# Davidson-type corrections to multireference CI

A configuration interaction (CI) expansion that stops at double excitations omits the quadruples that cancel an unlinked term in its energy. Davidson-type corrections estimate the omitted energy from two outputs of the CI: the correlation energy and the weight of the reference.

## Conventions and formulas

Wavefunctions are real, and each spin state is treated separately. The *reference space* is spanned by a chosen set of configurations. The lowest eigenvector of $H$ within it is $\Phi_0$, taken to be nondegenerate, with energy $E_{\rm ref}$. The multireference CI (MRCI) space adds all single and double excitations of the reference configurations. Its lowest normalised eigenvector is $\Psi$, and the correlation energy is $E_c=E_{\rm MRCI}-E_{\rm ref}$.

The **fixed** reference weight is $c_0^2=\langle\Phi_0|\Psi\rangle^2$. The **relaxed** weight $c_{0,\rm rel}^2$ is the squared norm of the projection of $\Psi$ on the whole reference space. We use the fixed weight unless stated otherwise, and abbreviate $x=(1-c_0^2)/c_0^2$.

For $N$ correlated electrons, the quantity to add to $E_{\rm MRCI}$ is one of the following.

| Name | Correction |
|---|---|
| Davidson | $\Delta E_{\rm D}=E_c(1-c_0^2)=E_c\,x/(1+x)$ |
| Renormalised Davidson | $\Delta E_{\rm RD}=E_c(1-c_0^2)/c_0^2=E_c\,x$ |
| Davidson–Silver | $\Delta E_{\rm DS}=E_c(1-c_0^2)/(2c_0^2-1)=E_c\,x/(1-x)$ |
| Meissner | $\Delta E_{\rm M}=\dfrac{(N-2)(N-3)}{N(N-1)}\,\Delta E_{\rm RD}$ |

## General derivation

### The CI equations

Write $\Psi/c_0=\Phi_0+\sum_\mu t_\mu\Phi_\mu$, where the orthonormal $\Phi_\mu$ span the rest of the MRCI space. Normalisation gives $\mathbf t^{\mathsf T}\mathbf t=x$. Define $g_\mu=\langle\Phi_\mu|H|\Phi_0\rangle$ and $A_{\mu\nu}=\langle\Phi_\mu|H-E_{\rm ref}|\Phi_\nu\rangle$. We require that $\mathbf g\neq0$ and that $A$ is positive definite. The eigenvalue problem becomes

$$(A-E_c)\,\mathbf t=-\mathbf g,\qquad E_c=\mathbf g^{\mathsf T}\mathbf t. \tag{1}$$

Eliminating $\mathbf t$ gives $E_c=F(E_c)<0$, where

$$F(z)=-\mathbf g^{\mathsf T}(A-z)^{-1}\mathbf g,\qquad F'(E_c)=-x.$$

To count orders, scale all couplings between the reference space and the other configurations by $\lambda$. Then $\mathbf g$ is of order $\lambda$, and both $E_c$ and $x$ are of order $\lambda^2$.

### Restoring the quadruples

Let $\tau_\mu$ and $E$ be the amplitudes and the correlation energy once the omitted configurations are restored. The corrections rest on three premises.

1. The omitted configurations are represented by products $\mu\nu$ of two double excitations, with amplitudes $\tau_\mu\tau_\nu$.
2. The product $\mu\nu$ couples to $\Phi_\mu$ with the matrix element $g_\nu$.
3. For every $\mu$, the excitations $\nu$ that can still be applied on top of it carry the same fraction $f$ of the sum $E=\sum_\nu g_\nu\tau_\nu$.

Row $\mu$ of the eigenvalue problem then gains the term $fE\tau_\mu$, so that

$$\big[A-(1-f)E\big]\boldsymbol\tau=-\mathbf g,\qquad E=F\big((1-f)E\big). \tag{2}$$

Expanding $F$ about $E_c$ gives $E-E_c=-x\,[(1-f)E-E_c]+O(\lambda^6)$. The difference $E-E_c$ is therefore of order $\lambda^4$, and

$$E-E_c=f\,x\,E_c+O(\lambda^6). \tag{3}$$

### The three Davidson forms

Setting $f=1$ ignores that one excitation can block another. Equation (2) is then linear, with energy $E_{\rm lin}=F(0)$. Use $A^{-1}-(A-E_c)^{-1}=-E_cA^{-1}(A-E_c)^{-1}$ together with (1):

$$E_{\rm lin}-E_c=xE_c-E_c^2\;\mathbf t^{\mathsf T}A^{-1}\mathbf t. \tag{4}$$

The first term is $\Delta E_{\rm RD}$, and the second is of order $\lambda^6$. Replacing $x$ by $1-c_0^2=x/(1+x)$ is another change of order $\lambda^6$ and gives $\Delta E_{\rm D}$.

The second term can be bounded. Equation (1) gives $\mathbf t^{\mathsf T}A\mathbf t=-E_c(1-x)$. The left side is positive, so $x<1$ and $c_0^2>1/2$. The Cauchy–Schwarz inequality gives $x^2\le(\mathbf t^{\mathsf T}A\mathbf t)(\mathbf t^{\mathsf T}A^{-1}\mathbf t)$. The second term of (4) is thus at most $E_cx^2/(1-x)$, and adding $xE_c$ to this bound gives $\Delta E_{\rm DS}$. Hence

$$E_{\rm lin}-E_c\le\Delta E_{\rm DS}<\Delta E_{\rm RD}<\Delta E_{\rm D}<0. \tag{5}$$

Equality holds when $\mathbf t$ is an eigenvector of $A$, that is, when a single excitation energy enters.

### Fixed or relaxed weight

Among the $\Phi_\mu$, choose the other eigenvectors $\Phi_k$ of $H$ within the reference space, with energies $E_k$. They have $g_k=0$, and their rows of (1) read

$$(E_k-E_{\rm ref}-E_c)\,t_k=-\langle\Phi_k|H|\chi\rangle,$$

where $\chi$ is the part of $\Psi/c_0$ outside the reference space. Both $\chi$ and its coupling to $\Phi_k$ are of order $\lambda$, so $t_k$ is of order $\lambda^2$. The relaxed weight is

$$c_{0,\rm rel}^2=c_0^2\Big(1+\sum_k t_k^2\Big).$$

It exceeds the fixed weight by an amount of order $\lambda^4$. Inserting it in any of the four formulas gives a correction of equal or smaller magnitude, and the change is of order $\lambda^6$.

## A six-electron model of a singlet–triplet gap

Take a model radical of the SiH$_2$ or CH$_2$ kind, with two bond pairs and two frontier electrons. Its Hamiltonian is a sum over three noninteracting fragments. All parameters are assumed, and the results belong to the model.

**Each bond** has a bonding configuration at energy zero and a doubly excited one at $\Delta$ = 20 eV. They are coupled by $K$ = 2 eV.

**The frontier pair** occupies the orbitals $\sigma$ and $\pi$. The singlet configurations $\sigma^2$ and $\pi^2$ lie at zero and at $D$ = 4 eV, and are coupled by $J$ = 1 eV. The triplet $\sigma\pi$ lies at $T$ = 0.5 eV. These configurations, with both bonds unexcited, form the reference spaces. The lower singlet is

$$\Phi_0=\cos\theta\,|\sigma^2\rangle-\sin\theta\,|\pi^2\rangle,\qquad \tan2\theta=\frac{J}{D/2},\qquad E_{\rm ref}^{S}=\frac{D}{2}-\sqrt{(D/2)^2+J^2}.$$

The weight of $\pi^2$ in it is 0.0528. We let this frontier state couple by $K$ to one external configuration lying $\Delta$ above it. The upper frontier singlet and the frontier triplet have no such coupling.

Each of the two states thus consists of $n$ identical two-level pairs, with $n=3$ for the singlet and $n=2$ for the triplet. Two pairs are the fewest that allow a quadruple excitation. We define the gap as $G=E_{\rm triplet}-E_{\rm singlet}$. Its reference value is $G_{\rm ref}=T-E_{\rm ref}^S$ = 736.07 meV.

### Full CI

The pairs are independent, so the full CI wavefunction is a product and its correlation energy is

$$E_{\rm FCI}=n\varepsilon,\qquad \varepsilon=\frac{\Delta}{2}-\sqrt{(\Delta/2)^2+K^2}. \tag{6}$$

### MRCI

Exciting two pairs is a quadruple excitation of every reference configuration, so MRCI allows at most one excited pair. The normalised symmetric sum of the $n$ states with one excited pair couples to $\Phi_0$ by $\sqrt n\,K$. The resulting $2\times2$ problem has the secular equation $E_c(E_c-\Delta)=nK^2$, and

$$E_c=\frac{\Delta-\sqrt{\Delta^2+4nK^2}}{2},\qquad x=\frac{E_c^2}{nK^2}=\frac{-E_c}{\Delta-E_c}. \tag{7}$$

The upper singlet does not mix in, so the fixed and relaxed weights coincide.

### The unlinked term

Expanding (6) and (7) in $K$ gives

$$E_{\rm FCI}=-\frac{nK^2}{\Delta}+\frac{nK^4}{\Delta^3}+O(K^6),\qquad E_c=-\frac{nK^2}{\Delta}+\frac{n^2K^4}{\Delta^3}+O(K^6). \tag{8}$$

The $n^2$ term equals $-xE_c$ at this order. It is a product of two independent sums over the pairs, which is what *unlinked* means. The quadruples cancel its $n(n-1)$ contributions from two different pairs. The other $n$ contributions survive, because a pair cannot be excited twice.

### Comparison with the general statement

The product wavefunction satisfies all three premises, with $f=(n-1)/n$. Here $F(z)=-nK^2/(\Delta-z)$, so (2) reads $E=-nK^2/(\Delta-E/n)$. Its lower root is the full CI energy $n\varepsilon$.

This energy can be written in terms of the CI outputs. Equation (7) gives $\Delta=-E_c(1-x)/x$ and $nK^2=E_c^2/x$, and inserting these in (6) yields

$$E_{\rm FCI}=\frac{2E_c}{1-x+\sqrt{(1-x)^2+4x/n}}. \tag{9}$$

Three consequences follow.

- For small $x$, $E_{\rm FCI}-E_c=(1-1/n)\,xE_c+O(x^2E_c)$, in agreement with (3).
- For $n\to\infty$ at fixed $x$, $E_{\rm FCI}/E_c\to1/(1-x)$, which is the Davidson–Silver result. At finite $n$, $E_c+\Delta E_{\rm DS}=-nK^2/\Delta=E_{\rm lin}$. This is the equality case of (5), and it lies below $E_{\rm FCI}$.
- For $n=1$, $E_{\rm FCI}=E_c$ and no energy is missing. The three Davidson forms still give a nonzero correction: with our parameters, $\Delta E_{\rm RD}$ = −1.94 meV.

## Meissner's factor

Meissner's factor follows from (3) under two further premises: every pair of electrons carries an equal share of the correlation energy, and excitations of disjoint pairs do not block each other through a shared empty orbital. There are $M=N(N-1)/2$ pairs. After one is excited, the remaining electrons form $m=(N-2)(N-3)/2$ pairs, so

$$f=\frac mM=\frac{(N-2)(N-3)}{N(N-1)}. \tag{10}$$

The factor vanishes for $N=2$ and $N=3$, where no quadruple excitation exists, and tends to 1 for large $N$. It therefore removes the spurious two-electron correction.

A second model realises this count. Give each of the $M$ pairs its own two empty spin orbitals, with excitation energy $\Delta$ and coupling $K$. Equation (7) then holds with $M$ in place of $n$, so $xE_c=-M^2K^4/\Delta^3$ at fourth order. There are $Mm/2$ quadruples at energy $2\Delta$, each reached from two doubles of first-order amplitude $-K/\Delta$. Together they contribute

$$-\frac{Mm}{2}\,\frac{(K^2/\Delta+K^2/\Delta)^2}{2\Delta}=-\frac{MmK^4}{\Delta^3},$$

which equals $\Delta E_{\rm M}$ at this order.

For $N=4$ we have $M=6$ and $m=1$. Full CI in the basis of the reference, the symmetric double and the symmetric quadruple is the matrix

$$\begin{pmatrix}0&\sqrt6\,K&0\\ \sqrt6\,K&\Delta&\sqrt2\,K\\ 0&\sqrt2\,K&2\Delta\end{pmatrix}.$$

With the same $K$ and $\Delta$, its lowest eigenvalue lies 10.0 meV below the truncated CI energy. Meissner's correction, with $f=1/6$, lowers the energy by 10.2 meV. The renormalised Davidson correction lowers it by 61.0 meV.

## The gap in numbers

In the six-electron model, the full CI gap is $G_{\rm ref}-\varepsilon$, because the bond contributions cancel. The MRCI gap is $G_{\rm ref}+E_c(n{=}2)-E_c(n{=}3)$. Without the bonds MRCI would equal full CI, so its error in the gap comes from fragments that do not interact with the frontier electrons.

By (8), adding $fxE_c$ leaves a state with the fourth-order error $[n(n-1)-fn^2]K^4/\Delta^3$. With factors $f_S$ for the singlet and $f_T$ for the triplet, the gap error is

$$G-G_{\rm FCI}=(-4+9f_S-4f_T)\,\frac{K^4}{\Delta^3}+O(K^6). \tag{11}$$

Here $K^4/\Delta^3$ = 2 meV. The reference weights are 0.9725 for the singlet and 0.9811 for the triplet. The table lists correlation energies including each correction, followed by the gap and its error, all in meV. The last column is the coefficient in (11).

| Method | Singlet | Triplet | Gap | Gap error | Coefficient |
|---|---|---|---|---|---|
| MRCI | -583.01 | -392.30 | 926.77 | -7.34 | -4 |
| Davidson | -599.06 | -399.71 | 935.42 | 1.32 | $+1$ |
| Renormalised | -599.52 | -399.85 | 935.73 | 1.63 | $+1$ |
| Davidson–Silver | -600.00 | -400.00 | 936.07 | 1.96 | $+1$ |
| Meissner, $N=6$, $f=2/5$ | -589.61 | -395.32 | 930.35 | -3.75 | -2 |
| $fxE_c$ with $f=(n-1)/n$ | -594.01 | -396.08 | 934.00 | -0.10 | $0$ |
| Full CI | -594.12 | -396.08 | 934.11 | 0 | $0$ |

MRCI misses more energy in the singlet, which has more correlated pairs, and so underestimates the gap. The three Davidson forms place both states below full CI. Their errors partly cancel in the difference and leave the gap too large.

Meissner's correction leaves both states above full CI. Its factor $2/5$ presumes equal shares for all electron pairs, whereas this model has $f_S=2/3$ and $f_T=1/2$. Using the model's own fractions removes the fourth-order error from each state and gives the smallest gap error of the corrections in the table.

The gap error $G-G_{\rm FCI}$ is plotted against the coupling $K$ at fixed $\Delta$ = 20 eV. The three Davidson forms share the same positive $K^4$ term in (11) and separate as higher orders grow, while Meissner's correction removes about half of the negative MRCI error. With $f=(n-1)/n$ the error starts at order $K^6$ and stays closest to zero over the range shown.

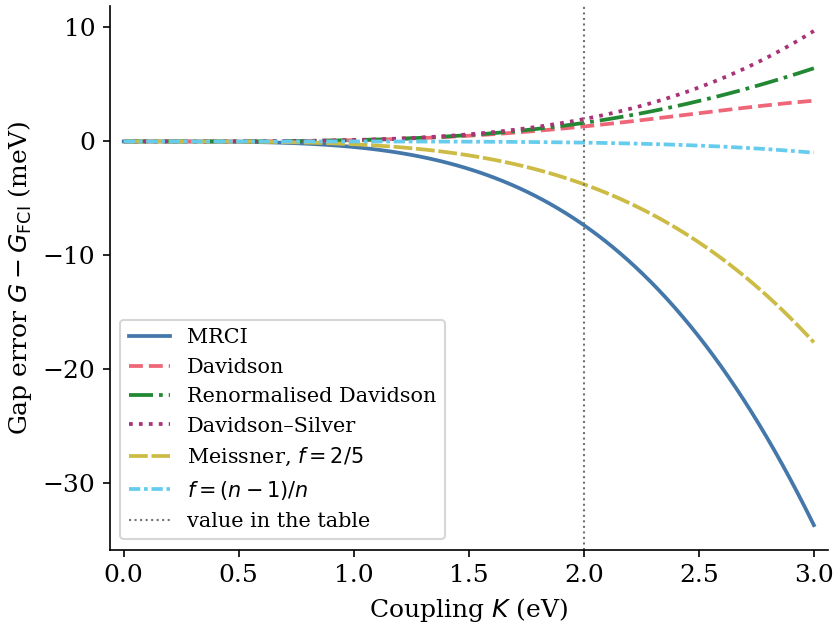

